\section*{How closely should memory modules be packed in a pumped oil bath?}

\textbf{Question.} I want to fill a slot of width $H=55\,\mathrm{mm}$ with parallel memory modules and pump synthetic oil through the gaps. I model the modules as smooth isothermal plates of zero thickness, with length $L=130\,\mathrm{mm}$ along the flow and height $W=30\,\mathrm{mm}$, held $\Delta T=20\,\mathrm{K}$ above the incoming oil. The pump maintains $\Delta p=50\,\mathrm{Pa}$ across the stack, and no oil bypasses it. For the model oil I assume constant properties: density $\rho=800\,\mathrm{kg/m^3}$, specific heat $c_p=2200\,\mathrm{J/(kg\,K)}$, conductivity $k=0.14\,\mathrm{W/(m\,K)}$ and viscosity $\mu=0.01\,\mathrm{Pa\,s}$.

More plates add surface but throttle the flow. How can I estimate the spacing $D$ that removes the most heat, and the corresponding oil flow and heat rate? The Blasius wall-shear constant may be taken as $a=0.332$.

\bigskip
\textbf{Answer.} Find the heat rate for very narrow and for very wide gaps. The first rises with $D$ and the second falls, so their intersection serves as an estimate of the best spacing.

Take the flow to be steady, laminar and two-dimensional, without buoyancy, viscous heating or conduction along the stream. There are $n=H/D$ channels, each with two heated faces, and $n$ is treated as continuous. The pressure drop is measured between sections ahead of and behind the stack where the velocity is uniform. With $\nu=\mu/\rho$ and $\alpha=k/(\rho c_p)$, define
\begin{equation}
\mathrm{Pr}=\frac{\nu}{\alpha},\qquad
\mathrm{Be}=\frac{\Delta p\,L^2}{\mu\alpha},\qquad
\xi=\frac{D}{L},\qquad
Q_0=\frac{k\,\Delta T\,WH}{L}.
\end{equation}

\textbf{Narrow gaps.} The flow is fully developed. With $y$ the distance from one wall, $\mu u''=-\Delta p/L$ and no slip give the Poiseuille profile and its mean,
\begin{equation}\label{eq:pois}
u=\frac{\Delta p}{2\mu L}\,y(D-y),\qquad
\bar u=\frac{\Delta p\,D^2}{12\mu L}.
\end{equation}
In this limit the oil leaves at the plate temperature, so the stack gives off
\begin{equation}\label{eq:narrow}
Q_1=\rho c_p\,\bar u\,WH\,\Delta T=Q_0\,\frac{\mathrm{Be}\,\xi^2}{12}.
\end{equation}

\textbf{Wide gaps.} Each face carries its own boundary layer in a stream of speed $U$. With $\mathrm{Re}=UL/\nu$, the Blasius law and Pohlhausen's law, in its $\mathrm{Pr}^{1/3}$ form for $\mathrm{Pr}\gtrsim1$, give the shear stress and heat transfer coefficient averaged over the length:
\begin{equation}
\bar\tau=2a\,\rho U^2\,\mathrm{Re}^{-1/2},\qquad
\frac{\bar hL}{k}=2a\,\mathrm{Pr}^{1/3}\mathrm{Re}^{1/2}.
\end{equation}
The momentum fluxes through the two uniform sections cancel, so the pressure force on a channel balances the friction on its two faces, $\Delta p\,D=2\bar\tau L$. This fixes the speed:
\begin{equation}
\mathrm{Re}^{3/2}=\frac{\Delta p\,DL}{4a\rho\nu^2}=\frac{\mathrm{Be}\,\xi}{4a\,\mathrm{Pr}}.
\end{equation}
Summing over the $2n$ faces, the Prandtl number cancels:
\begin{equation}\label{eq:wide}
Q_2=2n\,\bar h\,LW\Delta T=Q_0\,C\,\mathrm{Be}^{1/3}\xi^{-2/3},\qquad
C=(4a)^{2/3}=1.208.
\end{equation}

\textbf{Intersection.} Equating \eqref{eq:narrow} and \eqref{eq:wide} gives $\xi^{8/3}=12C\,\mathrm{Be}^{-2/3}$, that is,
\begin{equation}\label{eq:opt}
\boxed{\frac{D_*}{L}=A\,\mathrm{Be}^{-1/4}},\qquad
A=(12C)^{3/8}=2.73.
\end{equation}
The common value of the two asymptotes there is
\begin{equation}\label{eq:heat}
Q_*=\frac{A^2}{12}\,Q_0\,\mathrm{Be}^{1/2}=0.619\,Q_0\,\mathrm{Be}^{1/2}.
\end{equation}

\textbf{Numbers.} The model oil has $\alpha=0.0795\,\mathrm{mm^2/s}$ and $\mathrm{Pr}=157$, which meets the condition on $\mathrm{Pr}$. Then
\begin{equation}
\mathrm{Be}=\frac{(50\,\mathrm{Pa})\,(130\,\mathrm{mm})^2}{(0.01\,\mathrm{Pa\,s})\,(0.0795\,\mathrm{mm^2/s})}=1.06 \times 10^{9},
\end{equation}
\begin{equation}
D_*=\frac{2.726\times 130\,\mathrm{mm}}{180.5}=1.96\,\mathrm{mm}.
\end{equation}
The slot holds $H/D_*\approx 28$ modules. Equation \eqref{eq:pois} gives $\bar u=12.3\,\mathrm{mm/s}$, a gap Reynolds number $\bar uD_*/\nu=1.94$ and an oil flow $\bar uWH=20.4\,\mathrm{cm^3/s}$. With $Q_0=0.0355\,\mathrm{W}$, equation \eqref{eq:heat} gives
\begin{equation}
Q_*=717\,\mathrm{W},
\end{equation}
or $25.6\,\mathrm{W}$ per module. This is a ceiling on the heat carried by that oil flow, because it equals $Q_1$ and the oil cannot leave hotter than the plates.

\textbf{Are the boundary layers separate in this oil?} Compare the gap with the distances over which heat and momentum diffuse during the transit time $L/\bar u$. From \eqref{eq:pois} and \eqref{eq:opt},
\begin{equation}
\frac{\sqrt{\alpha L/\bar u}}{D_*}=\frac{\sqrt{12}}{A^2}=0.47,\qquad
\frac{\sqrt{\nu L/\bar u}}{D_*}=\frac{\sqrt{12\,\mathrm{Pr}}}{A^2}=5.8.
\end{equation}
Heat diffuses about half a gap, so the thermal layers are not thin at this spacing. Momentum diffuses several gaps, so the velocity layers merge near the entrance. This supports using \eqref{eq:pois} for the oil flow, but it means that \eqref{eq:wide} has been extended beyond its premise.

To test that extension, replace the wide-gap limit by thin thermal layers in Poiseuille flow. Near a wall $u=\gamma y$, with $\gamma=\Delta p\,D/(2\mu L)$. At distance $x$ from the entrance, the energy equation $\gamma y\,\partial_xT=\alpha\,\partial_y^2T$ has the L\'ev\^eque solution
\begin{equation}
\frac{T-T_{\mathrm{in}}}{\Delta T}=\frac{1}{\Gamma(4/3)}\int_s^\infty e^{-t^3}\,dt,\qquad
s=y\left(\frac{\gamma}{9\alpha x}\right)^{1/3}.
\end{equation}
The wall flux is $k\,\Delta T\,[\gamma/(9\alpha x)]^{1/3}/\Gamma(4/3)$. Integrating it over the $2n$ faces and using $\gamma L^2/\alpha=\mathrm{Be}\,\xi/2$ gives
\begin{equation}
Q_2'=Q_0\,C'\,\mathrm{Be}^{1/3}\xi^{-2/3},\qquad
C'=\frac{3}{18^{1/3}\,\Gamma(4/3)}=1.282.
\end{equation}
The powers are those of \eqref{eq:wide}, so \eqref{eq:opt} keeps its form, with the coefficient $(12C')^{3/8}=2.79$. The intersection moves by $2.2\,\%$, to $2.01\,\mathrm{mm}$. Both constructions therefore put the estimated best spacing for the model stack at about $2.0\,\mathrm{mm}$.

Compared with the wide-gap heat rate $Q_2$, the L\'ev\^eque result $Q_2'$ is only $6.1\,\%$ higher at every spacing, as the logarithmic plot shows for the model stack at $\Delta p=50\,\mathrm{Pa}$ and $\Delta T=20\,\mathrm{K}$. Both fall as $D^{-2/3}$, while the narrow-gap rate $Q_1$ rises as $D^2$ and crosses them at nearly the same place: $Q_2$ at $D_*=1.96\,\mathrm{mm}$ and $Q_2'$ at $2.01\,\mathrm{mm}$.

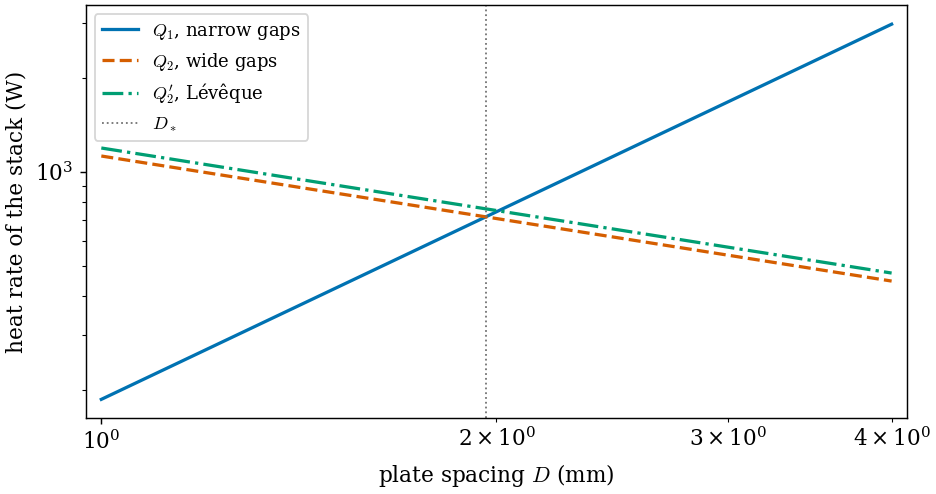

